\section*{Premises and conventions}

A flat layer of paraffin, thickness $H$, lies on a heated base at $x=0$; $x$ points into the layer.

\begin{itemize}
\item Heat flows along $x$ alone. From $t=0$ the base delivers the constant flux $q>0$ (power per area).
\item At $t=0$ the whole layer is solid and at its melting point $T_m$. The far face $x=H$ is insulated.
\item Melting is sharp, at $T_m$, with latent heat $L$ per mass.
\item The liquid has constant conductivity $k$ and specific heat $c$. Solid and liquid share the density $\rho$. The liquid is at rest, so it carries heat by conduction alone.
\item The solution is smooth inside the liquid. Its first derivatives in $x$ and $t$ are continuous up to the boundaries of the liquid, including the starting point $x=0$, $t=0$. For $t>0$ it is smooth up to $x=0$.
\end{itemize}

Notation: $u=T-T_m$ is the excess temperature of the liquid, and $s(t)$ is the position of the melting front, with $s(0)=0$ and $s>0$ for $t>0$. The allowed excess at the base is $\Delta T>0$. The \emph{hold time} $t_h$ is the first time at which $u(0,t)=\Delta T$. The Stefan number is
\begin{equation}
\varepsilon=\frac{c\,\Delta T}{L}.
\label{ste}
\end{equation}

\textbf{Claim.} If $H\ge k\Delta T/q$, the base stays within $\Delta T$ of the melting point at least until
\begin{equation}
t_0=\frac{\rho L k\,\Delta T}{q^2}.
\label{claim}
\end{equation}
If $H>k\Delta T/q$, then $t_h/t_0\to1$ as $\varepsilon\to0$ at fixed $qH/(k\Delta T)$.

\section*{1. Equations of the melt}

The solid starts at $T_m$, touches the front at $T_m$ and loses no heat at the far face. It therefore stays at $T_m$ and conducts no heat. All heat that reaches the front melts solid. While $s<H$,
\begin{align}
\rho c\,u_t&=k\,u_{xx}, & 0<x<s(t),\label{heat}\\
-k\,u_x(0,t)&=q, & u(s,t)&=0,\label{bc}\\
\rho L\,\dot s&=-k\,u_x(s,t).\label{front}
\end{align}
Subscripts $x,t$ denote partial derivatives. Equation \eqref{front} is the energy balance of the front: latent heat taken up per area and time equals the arriving flux.

\section*{2. Scaling}

Set
\begin{equation}
x=\frac{k\Delta T}{q}\,X,\qquad s=\frac{k\Delta T}{q}\,S,\qquad t=t_0\,\tau,\qquad u=\Delta T\,\theta .
\label{scale}
\end{equation}
In \eqref{heat} the left side becomes $(\rho c\,\Delta T/t_0)\,\theta_\tau=(c q^2/Lk)\,\theta_\tau$ and the right side $(q^2/k\Delta T)\,\theta_{XX}$. Their ratio contains $c\Delta T/L=\varepsilon$. In \eqref{front} both sides carry the factor $q$. Hence
\begin{align}
\varepsilon\,\theta_\tau&=\theta_{XX}, & 0<X<S(\tau),\label{h1}\\
\theta_X(0,\tau)&=-1, & \theta(S,\tau)&=0,\label{h2}\\
S'(\tau)&=-\theta_X(S,\tau), & S(0)&=0.\label{h3}
\end{align}
The hold time is $t_h=t_0\tau_h$, where $\tau_h$ is the first time with $\theta(0,\tau)=1$.

\section*{3. Leading order}

Put $\varepsilon=0$ in \eqref{h1}. Then $\theta_{XX}=0$, and \eqref{h2} gives a straight profile:
\begin{equation}
\theta=S-X .
\end{equation}
Equation \eqref{h3} becomes $S'=1$, so $S=\tau$ and $\theta(0,\tau)=\tau$. The base reaches $\theta=1$ at $\tau=1$, which is $t=t_0$. In original units,
\begin{equation}
s=\frac{qt}{\rho L},\qquad u(0,t)=\frac{qs}{k}=\frac{q^2t}{\rho Lk}.
\label{lead}
\end{equation}
Dropping the term with $\varepsilon$ still needs a justification. The next two sections supply it with bounds on the solution of the full problem \eqref{h1}--\eqref{h3}.

\section*{4. While solid remains, the base is no hotter than the leading-order value}

Tool: the maximum principle. A solution of the heat equation, continuous on the closed liquid region up to a time $\tau_1$, takes its maximum and its minimum on $X=0$, on $X=S$ or at the starting corner.

\textbf{Step 1: $\theta\ge0$.} On $X=S$ and at the corner $\theta=0$. A negative minimum would have to lie on $X=0$. There $\theta_X=-1$, so $\theta$ is smaller just inside the liquid, a contradiction. Since $\theta\ge0$ and $\theta(S,\tau)=0$, the slope at the front satisfies $\theta_X(S,\tau)\le0$.

\textbf{Step 2: the scaled flux $v=-\theta_X$ is at most 1.} Differentiating \eqref{h1} in $X$ shows that $v$ obeys the same heat equation. On $X=0$ and at the corner $v=1$. For the front, differentiate $\theta(S(\tau),\tau)=0$ in $\tau$ and use \eqref{h3}:
\begin{equation}
\theta_\tau=-S'\theta_X=v^2\qquad\text{on }X=S .
\label{thetafront}
\end{equation}
With \eqref{h1},
\begin{equation}
v_X=-\theta_{XX}=-\varepsilon\,\theta_\tau=-\varepsilon v^2\qquad\text{on }X=S .
\end{equation}
A maximum $M>1$ of $v$ would have to lie on $X=S$. There $v_X=-\varepsilon M^2<0$, so $v$ is larger just inside the liquid, a contradiction. Thus $v\le1$ throughout, and with Step 1, $0\le v\le1$ on the front.

\textbf{Step 3: integrate.} From \eqref{h3}, $S'=v(S,\tau)\le1$, and from $\theta(S,\tau)=0$,
\begin{equation}
S\le\tau,\qquad \theta(0,\tau)=\int_0^S v\,dX\le S\le\tau .
\label{upper}
\end{equation}

\textbf{Consequence.} Let $H\ge k\Delta T/q$. By $S\le\tau$ the front cannot reach the far face before $\tau=1$, so \eqref{h1}--\eqref{h3} apply up to then. By \eqref{upper} the base excess is at most $\Delta T$ up to $\tau=1$:
\begin{equation}
t_h\ge t_0 .
\label{guarantee}
\end{equation}
This used no smallness of $\varepsilon$. It proves the first part of the claim.

\section*{5. The hold time is not much longer when $\varepsilon$ is small}

\textbf{Step 4: the heating rate $w=\theta_\tau$ is at most 1.} Differentiating \eqref{h1} in $\tau$ shows that $w$ obeys the heat equation. Differentiating $\theta_X(0,\tau)=-1$ in $\tau$ gives $w_X=0$ on $X=0$. Hence the even reflection $w(-X,\tau)=w(X,\tau)$ solves the heat equation on $-S<X<S$. In the reflected region $X=0$ is an interior line, so the extremes of $w$ lie on $X=\pm S$ or at the corner. By \eqref{thetafront}, $w=v^2\le1$ on the front, and $w=1$ at the corner. Therefore $w\le1$.

\textbf{Step 5: bounds from below.} Integrating $\theta_{XX}=\varepsilon w$ from the base gives
\begin{equation}
v(X,\tau)=1-\varepsilon\int_0^X w\,dX'\ \ge\ 1-\varepsilon X .
\label{vlow}
\end{equation}
At the front this reads $S'\ge1-\varepsilon S\ge1-\varepsilon\tau$. Integrate over time:
\begin{equation}
S\ge\tau-\tfrac12\varepsilon\tau^2 .
\label{slow}
\end{equation}
Integrate \eqref{vlow} over the liquid:
\begin{equation}
\theta(0,\tau)\ge S-\tfrac12\varepsilon S^2 .
\label{thS}
\end{equation}
Insert \eqref{slow} in the first term and $S\le\tau$ in the second:
\begin{equation}
\tau-\varepsilon\tau^2\ \le\ \theta(0,\tau)\ \le\ \tau .
\label{two}
\end{equation}

\textbf{Step 6: upper limit of the hold time.} Let $\varepsilon<1/4$. The left side of \eqref{two} first reaches 1 at
\begin{equation}
\tau_+=\frac{1-\sqrt{1-4\varepsilon}}{2\varepsilon}.
\label{tauplus}
\end{equation}
So $1\le\tau_h\le\tau_+$, provided that the front has not reached the far face.

\textbf{Step 7: the thickness condition.} As long as $\theta(0,\tau)\le1$, \eqref{thS} demands $S-\frac12\varepsilon S^2\le1$. Since $S$ grows continuously from 0, it cannot pass the smaller root of the corresponding equality:
\begin{equation}
S\le S_+=\frac{1-\sqrt{1-2\varepsilon}}{\varepsilon}.
\label{splus}
\end{equation}
If $H>S_+k\Delta T/q$, solid remains throughout the hold, and the limit \eqref{tauplus} applies. As $\varepsilon\to0$, $S_+\to1$. Any fixed ratio $qH/(k\Delta T)>1$ therefore meets this condition once $\varepsilon$ is small enough. Also $\tau_+\to1$, hence
\begin{equation}
\boxed{\,t_h\to t_0=\frac{\rho Lk\,\Delta T}{q^2}\qquad(\varepsilon\to0,\ H>k\Delta T/q)\,}
\label{result}
\end{equation}
in the sense $t_h/t_0\to1$. This proves the second part of the claim.

\section*{6. First correction}

The same bounds fix the term of order $\varepsilon$. Take $\varepsilon<1/4$ and an end time $\tau_1\le\tau_+$. From \eqref{tauplus}, $\varepsilon\tau_+<1/2$.

By \eqref{vlow} and $S\le\tau$, the front has $v\ge1-\varepsilon\tau_1>0$ up to $\tau_1$. So $w=v^2\ge m$ there, with $m=(1-\varepsilon\tau_1)^2$. The minimum principle, applied to the reflected $w$ of Step 4, gives $w\ge m$ in the whole liquid. The equality in \eqref{vlow} now yields
\begin{equation}
v\le1-\varepsilon mX .
\end{equation}
At the front, with \eqref{slow}, $S'\le1-\varepsilon m(\tau-\frac12\varepsilon\tau^2)$. Integrating over time, and integrating $v$ over the liquid,
\begin{align}
S(\tau_1)&\le\tau_1-\varepsilon m\left(\tfrac12\tau_1^2-\tfrac16\varepsilon\tau_1^3\right),\\
\theta(0,\tau_1)&\le S(\tau_1)-\tfrac12\varepsilon m\,S(\tau_1)^2 .
\end{align}
Here $m=1+O(\varepsilon)$ and $S(\tau_1)=\tau_1+O(\varepsilon)$. The upper bound is thus $\tau_1-\varepsilon\tau_1^2+O(\varepsilon^2)$. It agrees with the lower bound in \eqref{two} to first order:
\begin{equation}
\theta(0,\tau)=\tau-\varepsilon\tau^2+O(\varepsilon^2).
\end{equation}
Setting this to 1 gives $\tau_h=1+\varepsilon+O(\varepsilon^2)$, that is
\begin{equation}
t_h=t_0\left[1+\frac{c\,\Delta T}{L}+O(\varepsilon^2)\right].
\label{corr}
\end{equation}
The correction is positive: part of the heat warms the liquid, so the front advances more slowly and the profile sags below the straight line.

The upper and lower bounds on the hold time meet at $\varepsilon=0$ and move apart as the Stefan number grows. They are plotted as $t_h/t_0$ against $\varepsilon$, for layers thick enough that solid remains throughout the hold. The first-order result $1+\varepsilon$, without its $O(\varepsilon^2)$ term, runs between them.

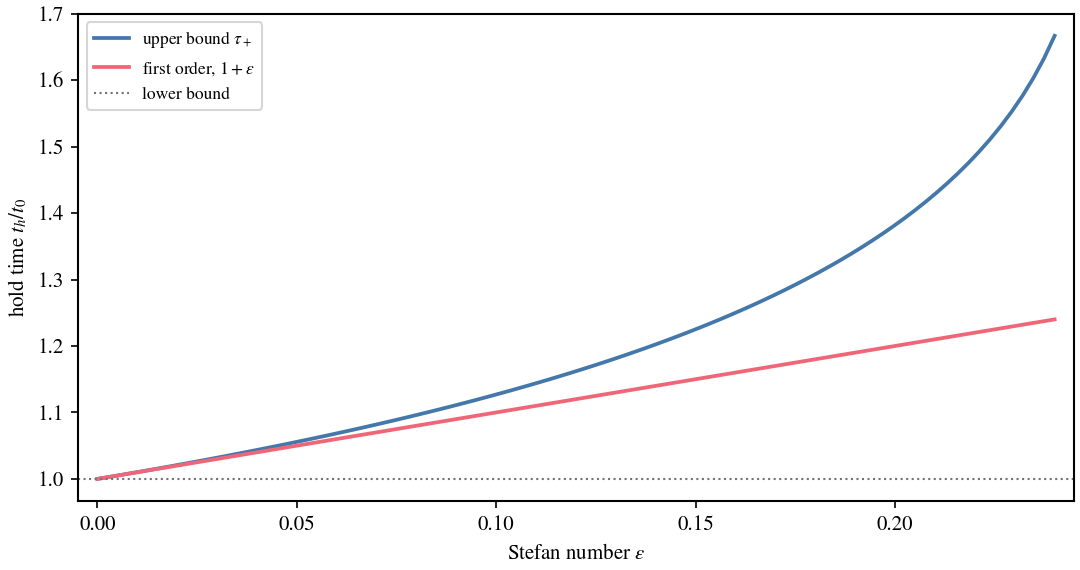

\section*{7. Reading the result}

\begin{itemize}
\item $t_0\propto q^{-2}$. Doubling the flux halves the liquid thickness allowed by $\Delta T$ and doubles the melting rate, so $t_0$ falls to a quarter.
\item The latent heat taken up per area at leading order is $qt_0=\rho L\,(k\Delta T/q)$. A layer with $H<k\Delta T/q$ holds less latent heat than this, which is why \eqref{result} requires the thickness condition.
\item Paraffin beyond the depth reached at $t_h$ is still solid when the hold ends. It does not lengthen the hold.
\end{itemize}

\section*{8. Illustration: paraffin store behind a mobile processor}

A processor releases 5 W, spread evenly over a base of 50 cm$^2$. The store is 2.5 mm thick and starts solid at its melting point. The base may rise 10 K above that point. The model paraffin has these assumed parameters: density 800 kg/m$^3$, latent heat 200 kJ/kg, liquid conductivity 0.2 W/(m\,K), liquid specific heat 2 kJ/(kg\,K).

\begin{enumerate}
\item Flux: $q=P/A=$ 1000 W/m$^2$, with $P$ the power and $A$ the base area.
\item Stefan number: $\varepsilon=c\Delta T/L=$ 0.100, below $1/4$ as Step 6 requires.
\item Thickness: $k\Delta T/q=$ 2 mm. By \eqref{splus} the front stays within 2.11 mm during the hold. Both lengths are below $H$, so solid remains.
\item Hold time from \eqref{claim}:
\begin{equation}
t_0=\frac{\rho Lk\,\Delta T}{q^2}=\text{320 s}.
\end{equation}
\item Bounds: by \eqref{guarantee} and \eqref{tauplus}, the hold time of the full model lies between 320 s and 361 s. Equation \eqref{corr} without its $O(\varepsilon^2)$ term gives 352 s.
\end{enumerate}

For this model store, the base stays within 10 K of the melting point for at least 320 s.